## Question: can a second-order Darboux transformation be regular when its first-order steps are singular?

A first-order Darboux step with a seed solution $u$ replaces $V$ by $V-2(\ln u)''$, so a node of $u$ produces a pole. I want to remove two adjacent excited vibrational levels from a Morse model of Li₂ and leave the other levels where they are, but both wave functions have nodes. Can the two steps be combined into one regular operation? What becomes of the supersymmetry algebra, and which pairs of seed energies can I use?

## Answer

The combined step is regular when the Wronskian of the two seeds has no zero, and this can hold even though both seeds have nodes. The anticommutator of the supercharges is then quadratic in the Hamiltonian.

### 1. Premises

Work in dimensionless variables on the whole real line, with

$$H=-d^2+V(x),\qquad d=\frac{d}{dx},$$

and $V$ real, smooth and bounded below. A prime means $d/dx$ and a dagger the formal adjoint. Take two nonzero solutions $Hu_j=e_ju_j$ with $e_1\ne e_2$; they need not be normalisable. Either the seeds and energies are real, or $e_2=e_1^*$ and $u_2=u_1^*$.

From $u_j''=(V-e_j)u_j$, their Wronskian obeys

$$w=u_1u_2'-u_1'u_2,\qquad w'=(e_1-e_2)\,u_1u_2. \tag{1}$$

Sections 2–4 assume that $w$ has no zero, and section 5 shows how to arrange this. Since $w$ is real in the first case and imaginary in the second, both

$$\eta=\frac{w'}{w}=(\ln w)',\qquad \bar e=\frac{e_1+e_2}{2}$$

are real.

**Lemma.** If an operator $c_1(x)\,d+c_0(x)$ annihilates both seeds, it is zero. Indeed, at each $x$ the pair $(c_0,c_1)$ solves a homogeneous linear system with determinant $w\ne0$.

### 2. The intertwining operator

Define

$$Af=\frac1w\begin{vmatrix}u_1&u_2&f\\u_1'&u_2'&f'\\u_1''&u_2''&f''\end{vmatrix}=f''-\eta f'+\gamma f,\qquad \gamma=\frac{u_1'u_2''-u_1''u_2'}{w}.$$

For $f=u_j$ two columns coincide, so $Au_1=Au_2=0$. Eliminating $u_j''$ and using (1),

$$\gamma w=-Vw+e_1u_1u_2'-e_2u_1'u_2=(\bar e-V)\,w+\tfrac12w''.$$

Because $w''/w=\eta'+\eta^2$, this gives

$$A=d^2-\eta\,d+\gamma,\qquad \gamma=\bar e-V+\tfrac12(\eta'+\eta^2). \tag{2}$$

We seek $\tilde H=-d^2+\tilde V$ with $\tilde HA=AH$. The product rule gives

$$\begin{aligned}\tilde HA&=-d^4+\eta\,d^3+(\tilde V+2\eta'-\gamma)\,d^2+\dots,\\ AH&=-d^4+\eta\,d^3+(V-\gamma)\,d^2+\dots,\end{aligned}$$

where the dots stand for terms of order at most one in $d$. Choose $\tilde V=V-2\eta'$, so that the displayed terms agree. The difference $\tilde HA-AH$ is then of order at most one. It annihilates both seeds, because $Au_j=0$ and $AHu_j=e_jAu_j=0$. By the lemma it vanishes:

$$\boxed{\tilde HA=AH,\qquad \tilde V=V-2(\ln w)''.} \tag{3}$$

The new potential is real and smooth. The adjoint of (3) is $HA^\dagger=A^\dagger\tilde H$, with

$$A^\dagger=d^2+\eta\,d+\eta'+\gamma.$$

### 3. The polynomial algebra

Let $P(E)=(E-e_1)(E-e_2)$. Expanding as before,

$$\begin{aligned}A^\dagger A&=d^4+(2\gamma-\eta'-\eta^2)\,d^2+\dots,\\ P(H)&=d^4+2(\bar e-V)\,d^2+\dots\end{aligned}$$

Neither operator has a $d^3$ term, and the $d^2$ terms agree by (2). Both annihilate the seeds, so the lemma gives $A^\dagger A=P(H)$.

For the opposite order, (3) gives $AA^\dagger A=AP(H)=P(\tilde H)A$, that is,

$$\big[AA^\dagger-P(\tilde H)\big]A=0.$$

Since $A$ has leading coefficient 1, a nonzero bracket would pass its own leading coefficient to the product. Hence $AA^\dagger=P(\tilde H)$.

Now set

$$\mathcal H=\begin{pmatrix}H&0\\0&\tilde H\end{pmatrix},\qquad Q=\begin{pmatrix}0&0\\A&0\end{pmatrix},\qquad Q^\dagger=\begin{pmatrix}0&A^\dagger\\0&0\end{pmatrix}.$$

The lower left entry of $[\mathcal H,Q]$ is $\tilde HA-AH$ and its other entries are zero, while $\{Q,Q^\dagger\}=\mathrm{diag}(A^\dagger A,AA^\dagger)$. Therefore

$$\boxed{Q^2=0,\qquad[\mathcal H,Q]=0,\qquad\{Q,Q^\dagger\}=(\mathcal H-e_1)(\mathcal H-e_2).} \tag{4}$$

### 4. What happens to the levels

Add one premise, checked for the Morse model in section 6: $A$ and $A^\dagger$ carry bound states of $H$ and $\tilde H$, respectively, into square-integrable functions, and integration by parts leaves no boundary terms. For bound states $H\psi=E\psi$ and $\tilde H\phi=E\phi$, the two product formulas then give

$$\|A\psi\|^2=P(E)\,\|\psi\|^2,\qquad\|A^\dagger\phi\|^2=P(E)\,\|\phi\|^2. \tag{5}$$

Three consequences follow.

- Any level of either Hamiltonian other than $e_1,e_2$ is a level of both. A normalised $\psi$ has the normalised partner $A\psi/\sqrt{P(E)}$.
- No level lies strictly between real $e_1$ and $e_2$, since $P$ is negative there. Two bound states used as seeds must therefore be adjacent.
- A bound state of $\tilde H$ at $e_1$ or $e_2$ is annihilated by $A^\dagger$.

To find the kernel of $A^\dagger$, insert

$$\Big(\frac fw\Big)'=\frac{f'-\eta f}{w},\qquad\Big(\frac fw\Big)''=\frac{f''-2\eta f'+(\eta^2-\eta')f}{w}$$

into its definition. The result is $A^\dagger(f/w)=(Af)/w$, so

$$\ker A^\dagger=\mathrm{span}\{u_1/w,\;u_2/w\}. \tag{6}$$

If no nonzero function in this span is square integrable, $\tilde H$ has no level at $e_1$ or $e_2$.

### 5. When the Wronskian has no zero

The two first-order steps are the factors in

$$A=\Big(d-\eta+\frac{u_1'}{u_1}\Big)\Big(d-\frac{u_1'}{u_1}\Big). \tag{7}$$

The right factor annihilates $u_1$ and sends $u_2$ to $w/u_1$, which the left factor annihilates. The lemma thus proves (7) wherever $u_1\ne0$. At a zero $x_0$ of $u_1$ both factors have a pole, and the intermediate potential $V-2(\ln u_1)''$ diverges as $2/(x-x_0)^2$.

Below, a seed "decays" at one end if it is square integrable there and tends to zero together with its derivative.

**Conjugate energies.** Let $u_1$ decay at $-\infty$. Integrating (1),

$$w(x)=2i\,\mathrm{Im}\,e_1\int_{-\infty}^x|u_1|^2\,dt.$$

This has no zero, because a nonzero solution cannot vanish on an interval. The factors in (7) are complex: a real $u_1'/u_1$ would make $V-e_1=(u_1'/u_1)'+(u_1'/u_1)^2$ real.

**Real energies in one gap.** Let $E_n<E_{n+1}$ be consecutive levels below the continuum, counted from $n=0$. Take both seeds decaying at $-\infty$ and positive near that end, with either

- (a) $E_n<e_1<e_2<E_{n+1}$, or
- (b) $e_1=E_n$ and $e_2=E_{n+1}$, so that the seeds are bound states.

By Sturm's oscillation theorem, such a seed has as many zeros as there are levels below its energy. So $u_2$ has $n+1$ zeros, while $u_1$ has $n+1$ in case (a) and $n$ in case (b).

By Sturm's comparison theorem, $u_2$ has a zero inside each nodal interval of $u_1$ at whose ends $u_1$ vanishes or both seeds decay. In either case there are $n+1$ such intervals, which accounts for all zeros of $u_2$. The zeros $\alpha_m$ of $u_1$ and $\beta_m$ of $u_2$ therefore alternate: $\beta_1<\alpha_1<\beta_2<\dots$

At $\beta_m$, the signs of $u_1$ and $u_2'$ are $(-1)^{m-1}$ and $(-1)^m$, so $w=u_1u_2'<0$. At $\alpha_m$, both $u_1'$ and $u_2$ have the sign $(-1)^m$, so $w=-u_1'u_2<0$. By (1), $w$ is monotonic between neighbouring zeros, and so it is negative between them too.

To the left of $\beta_1$, $w$ decreases from $w(-\infty)=0$. To the right of the last zero it keeps decreasing in case (a), and rises monotonically to zero in case (b). Hence $w<0$ everywhere, although the factors in (7) are singular at every $\alpha_m$.

### 6. Removing the levels n = 1 and 2 of a Morse oscillator

The model is a rotationless diatomic molecule of reduced mass $\mu$ in the potential

$$U(r)=D\big[e^{-2a(r-r_e)}-2e^{-a(r-r_e)}\big],$$

with $r$ extended over the whole line. Put $x=a(r-r_e)$ and measure energies in units of $\varepsilon=\hbar^2a^2/2\mu$. With $\lambda=\sqrt{D/\varepsilon}$ and $y=2\lambda e^{-x}$,

$$V=\tfrac14y^2-\lambda y,\qquad d=-y\,\partial_y.$$

The substitution $\psi=y^se^{-y/2}L(y)$, $E=-s^2$ gives Laguerre's equation,

$$yL_{yy}+(2s+1-y)L_y+(\lambda-s-\tfrac12)L=0.$$

The bound states have $L=L_n^{(2s)}(y)$ and $s=\lambda-n-\tfrac12>0$, so

$$E_n=-(\lambda-n-\tfrac12)^2. \tag{8}$$

Write $k=2\lambda-3$ and assume $k>2$, so that $n=2$ is bound. Up to constant factors, the states $n=1$ and $n=2$ are

$$u_1=y^{k/2}e^{-y/2}(y-k-1),\qquad u_2=y^{k/2-1}e^{-y/2}\big[(y-k)^2-k\big].$$

They vanish at $y=k+1$ and $y=k\pm\sqrt k$, respectively. Their Wronskian is

$$w=-(k-1)\,y^{k-1}e^{-y}q,\qquad q=(y-k)^2+k>0,$$

which is negative everywhere, as case (b) requires. Applying $-y\,\partial_y$ to $\ln|w|$ once gives

$$\eta=y-k+1-\frac{2y(y-k)}{q},$$

and applying it again gives, by (3),

$$\tilde V=\tfrac14y^2-(\lambda-2)\,y+\frac{4ky\,\big[(y-k)^2-2y+k\big]}{q^2}. \tag{9}$$

Both $V$ and $\tilde V$ vanish as $y\to0$ and behave as $y^2/4+O(y)$ for $y\to\infty$. Both continua thus start at zero. The bound states and their derivatives fall off as $y^{\sqrt{-E}}$ at one end and as $e^{-y/2}$ times a power at the other. Since $\eta$ and $\gamma$ are rational in $y$ with no pole for $y\ge0$, the premise of section 4 holds.

Every nonzero function in (6) grows as $e^{y/2}$ times a power for $y\to\infty$. So $\tilde H$ has all the Morse levels except $E_1$ and $E_2$.

**Numbers.** For the Li₂ model take two atoms of mass 7 amu and the assumed parameters $D$ = 1 eV and $a$ = 9 nm⁻¹. The results below belong to this model. They are $\varepsilon$ = 0.484 meV, $\lambda$ = 45.47 and $k$ = 87.94, with 45 bound levels.

A first-order step with $u_1$ would have a pole at $r-r_e$ = 2.47 pm. One with $u_2$ would have poles at −7.53 pm and 16.3 pm. The potential (9) has none.

The displacement $r-r_e$ is varied across all three nodes in the figure, which compares the Morse potential with its partner (9) for $D$ = 1 eV and $a$ = 9 nm⁻¹. The partner stays smooth, with a narrow dip below the Morse minimum, and lies above the Morse curve on both sides of this dip. The horizontal lines mark the Morse levels $n=0$ and $n=3$, which are the two lowest levels of the partner well.

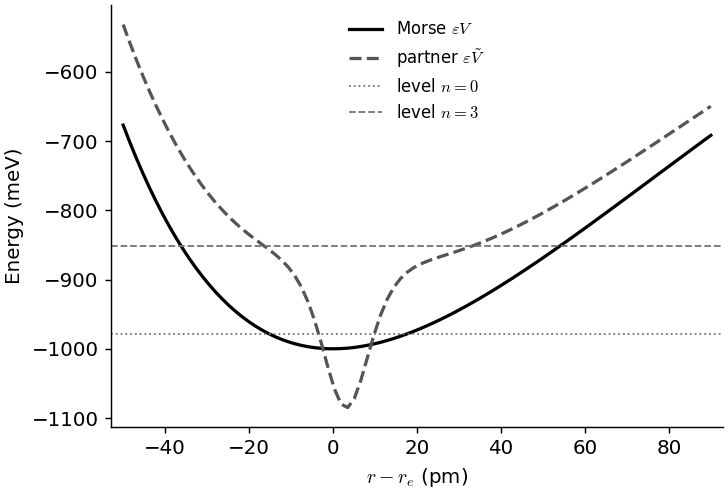

The table compares (8) with the four lowest eigenvalues of $-d^2+\tilde V$, found by diagonalisation in a sinc basis with grid spacing 0.025 from $x$ = −0.8 to 1.4. Energies are measured from the dissociation limit.

| Morse index $n$ | Level of $H$ (meV) | Level of $\tilde H$ (meV) |
|---|---|---|
| 0 | -978.13 | -978.13 |
| 1 | -935.11 | removed |
| 2 | -893.06 | removed |
| 3 | -851.97 | -851.97 |
| 4 | -811.86 | -811.86 |
| 5 | -772.71 | -772.71 |

The partner well holds 43 levels. Its ground-state energy is unchanged, and its first excitation energy is $\varepsilon(E_3-E_0)=3(k-1)\varepsilon$ = 126 meV, in place of $\varepsilon(E_1-E_0)=(k+1)\varepsilon$ = 43.0 meV.